## Criterion for thermal jumps in a supply-limited clean

A fluorine clean heats the part whose film it removes, and the heat speeds up the film reaction. The fluorine supply caps the heat release. This section derives when these two effects permit two stable part temperatures under the same operating conditions.

### Premises and conventions

1. The chamber is well mixed and holds $n$ moles of F atoms. Atoms are supplied at the constant molar rate $G$.
2. F atoms are lost other than to the film at the rate $k_L n$, with constant $k_L$.
3. The film consumes F at the rate $k(T)\,n$, with $k(T)=A\,e^{-E/(R_gT)}$. Here $T$ is the temperature of part and film, $E>0$ the molar activation energy and $R_g$ the gas constant. The film is still present and its reacting area is constant.
4. Each mole of F consumed by the film deposits the heat $q>0$ in the part. The part has one temperature, heat capacity $C$ and a thermal conductance $H$ to a base held at $T_0$.
5. The F inventory takes its steady value at the instantaneous $T$.

### Heat release with a limited supply

By premise 5, supply balances both sinks, $G=(k_L+k)\,n$. Hence $n=G/(k_L+k)$, and the film consumes F at the rate

$$
k\,n=G\,S,\qquad S=\frac{k/k_L}{1+k/k_L}.
$$

The fraction $S$ lies between 0 and 1, so the heating power $qGS$ stays below $qG$. The energy balance of the part is

$$
C\frac{dT}{dt}=qG\,S(T)-H(T-T_0).
$$

Measure the temperature rise in units of its upper bound $qG/H$:

$$
y=\frac{H(T-T_0)}{qG}.
$$

Division of the energy balance by $qG$ gives

$$
\frac{C}{H}\frac{dy}{dt}=S-y. \tag{1}
$$

Since $0<S<1$, the right side is positive for $y\le 0$ and negative for $y\ge 1$. All steady states therefore lie in $0<y<1$, and in each of them $y$ equals the fraction of the supplied F that the film consumes.

### Linearised Arrhenius exponent

The derivative of $-E/(R_gT)$ with respect to $T$ is $E/(R_gT^2)$. To first order about $T_0$,

$$
-\frac{E}{R_gT}\approx-\frac{E}{R_gT_0}+\frac{E}{R_gT_0^2}(T-T_0).
$$

Insert $T-T_0=qGy/H$ and define

$$
B=\frac{qGE}{HR_gT_0^2},\qquad a=\frac{k(T_0)}{k_L}.
$$

Then $k/k_L=a\,e^{By}$. Because $S/(1-S)=k/k_L$, it follows that

$$
\ln\frac{S}{1-S}=\ln a+By .
$$

The function $\ln[x/(1-x)]$ increases with $x$ on $(0,1)$. For $0<y<1$, the condition $S>y$ is therefore equivalent to

$$
\ln a>f(y),\qquad f(y)=\ln\frac{y}{1-y}-By. \tag{2}
$$

By (1), $y$ rises where $f(y)<\ln a$, falls where $f(y)>\ln a$, and is steady where $f(y)=\ln a$. A steady state at which $f$ crosses the level $\ln a$ upwards is stable: below it $y$ rises, and above it $y$ falls. A downward crossing is unstable by the same argument.

### The criterion

The slope of $f$ is

$$
f'(y)=\frac{1}{y(1-y)}-B .
$$

From $y(1-y)=\tfrac14-(y-\tfrac12)^2\le\tfrac14$, the first term is at least 4, with equality at $y=\tfrac12$.

**Case $B\le 4$.** Here $f'\ge 0$, with a zero at most at the single point $y=\tfrac12$. Thus $f$ increases strictly. It runs from $-\infty$ at $y\to0$ to $+\infty$ at $y\to1$, so it meets each level $\ln a$ once. There is one steady temperature, and two stable temperatures are impossible.

**Case $B>4$.** Now $f'=0$ means $y^2-y+1/B=0$, with the roots

$$
y_{1,2}=\frac12\left(1\mp\sqrt{1-\frac4B}\right),
$$

both inside $(0,1)$. The function $f$ rises up to $y_1$, falls from $y_1$ to $y_2$, and rises again. It crosses the level $\ln a$ three times if and only if $f(y_2)<\ln a<f(y_1)$, that is,

$$
a_2<a<a_1,\qquad a_i=\frac{y_i}{1-y_i}\,e^{-By_i}. \tag{3}
$$

The outer two crossings are upward and stable; the middle one is downward and unstable. Hence

$$
\boxed{\;B=\frac{qGE}{HR_gT_0^2}>4\;}
$$

is necessary for two stable temperatures. Together with (3) it is also sufficient.

### Why the temperature jumps

Hold $B>4$ fixed and let $a$ rise slowly, with the part in its cool state. At $a=a_1$ the cool and the middle state merge at $y_1$. For $a>a_1$ the inequality $f(y)<\ln a$ holds everywhere below the hot state, so $y$ climbs to that state, which lies above $y_2$. The temperature rise in this jump exceeds

$$
\frac{qG}{H}(y_2-y_1)=\frac{qG}{H}\sqrt{1-\frac4B}.
$$

If $a$ then falls, the hot state persists down to $a_2$, where the part drops to the cool state. The two jumps occur at different values of $a$.

### The criterion with the full Arrhenius law

The linearisation can be removed. Let $\varepsilon=R_gT_0/E$. From the definitions, $(T-T_0)/T_0=\varepsilon By$, and therefore

$$
\frac{E}{R_g}\left(\frac1{T_0}-\frac1T\right)=\frac{E}{R_gT_0}\,\frac{T-T_0}{T}=\frac{By}{1+\varepsilon By}.
$$

This expression replaces $By$ in (2), and the argument about crossings is unchanged. The new function and its slope are

$$
f_A(y)=\ln\frac{y}{1-y}-\frac{By}{1+\varepsilon By},
$$

$$
f_A'(y)=\frac{1}{y(1-y)}-\frac{B}{(1+\varepsilon By)^2}=\frac{P(y)}{y(1-y)(1+\varepsilon By)^2},
$$

where

$$
P(y)=(1+\varepsilon By)^2-By(1-y)=B(1+\varepsilon^2B)\,y^2-B(1-2\varepsilon)\,y+1 .
$$

The discriminant of $P$ is

$$
B^2(1-2\varepsilon)^2-4B(1+\varepsilon^2B)=B\left[B(1-4\varepsilon)-4\right].
$$

If it is not positive, $P\ge0$ with at most one zero, $f_A$ increases strictly, and there is one steady temperature. If it is positive, then $\varepsilon<\tfrac14$, and the minimum of $P$ lies at $y=(1-2\varepsilon)/[2(1+\varepsilon^2B)]$, between 0 and $\tfrac12$. Since $P(0)=1$ and $P(1)=(1+\varepsilon B)^2$ are positive, both roots lie in $(0,1)$, and $f_A$ has a falling section between them. Two stable temperatures are then possible for a suitable $a$ if and only if

$$
B\left(1-\frac{4R_gT_0}{E}\right)>4. \tag{4}
$$

This condition implies $B>4$. The simple criterion thus remains necessary for the full law, while (4) is the sharper test.

### Illustration: silicon nitride on a ceramic pedestal

Consider a model pedestal coated with silicon nitride and coupled through backside gas to a base at $T_0=$ 500 K. The F supply is $G=$ 0.001 mol/s. The assumed reaction parameters are $E=$ 60 kJ/mol, $q=$ 400 kJ/mol and $a=$ 0.05. The conductance is assumed to follow $H=H_s+gp$, with backside pressure $p$, $H_s=$ 1 W/K and $g=$ 0.008 W/(K Pa). The results below belong to this model.

At $p=$ 500 Pa, $H=$ 5 W/K and $B=$ 2.31. This is below 4, so the pedestal has one steady temperature.

At the reduced pressure $p=$ 60 Pa, $H=$ 1.48 W/K and

$$
B=\frac{qGE}{HR_gT_0^2}=7.80.
$$

With $\varepsilon=$ 0.0693, the left side of (4) is 5.64, which exceeds 4. The linearised window (3) is 0.00747 $<a<$ 0.0548. The full law, with the roots of $P$ inserted in $\ln a=f_A(y)$, gives 0.0435 $<a<$ 0.0612. The assumed $a$ lies in both windows.

The solutions of $f_A(y)=\ln a$ and the temperatures $T=T_0+qGy/H$ are:

| State | Fraction $y$ of F consumed by the film | $T$ (K) | Stability |
|---|---:|---:|---|
| Cool | 0.0876 | 524 | stable |
| Middle | 0.422 | 614 | unstable |
| Hot | 0.789 | 713 | stable |

Solving (4) for the pressure gives the limit below which the model can have two stable temperatures for a suitable $a$:

$$
p<\frac1g\left[\frac{qGE}{4R_gT_0^2}\left(1-\frac{4R_gT_0}{E}\right)-H_s\right]=136\ \text{Pa}.
$$

The reduced pressure lies below this limit and the higher pressure above it. At the reduced pressure, the same supply and the same base temperature sustain either the cool or the hot pedestal, depending on its initial temperature: a start below the middle state leads to the cool one, a start above it to the hot one.

The fraction $y$ of F consumed by the film is varied, and $f_A(y)$ is plotted at $p=$ 60 Pa and at the limiting pressure of 136 Pa, with $T_0=$ 500 K, $G=$ 0.001 mol/s and the assumed $E$, $q$, $H_s$ and $g$ held fixed. At the reduced pressure the curve crosses the level $\ln a$ for $a=$ 0.05 three times: upwards at the stable cool and hot states, and downwards at the unstable middle state. At the limiting pressure the falling section has just disappeared, and only one crossing remains.

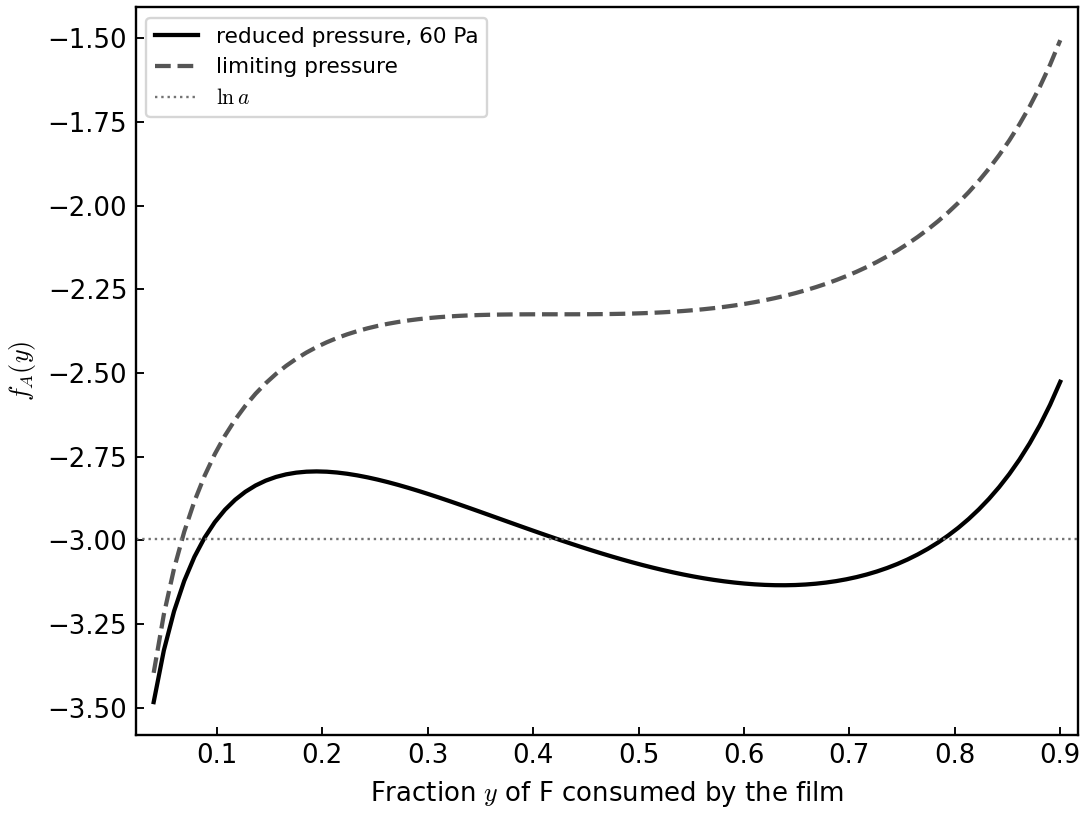

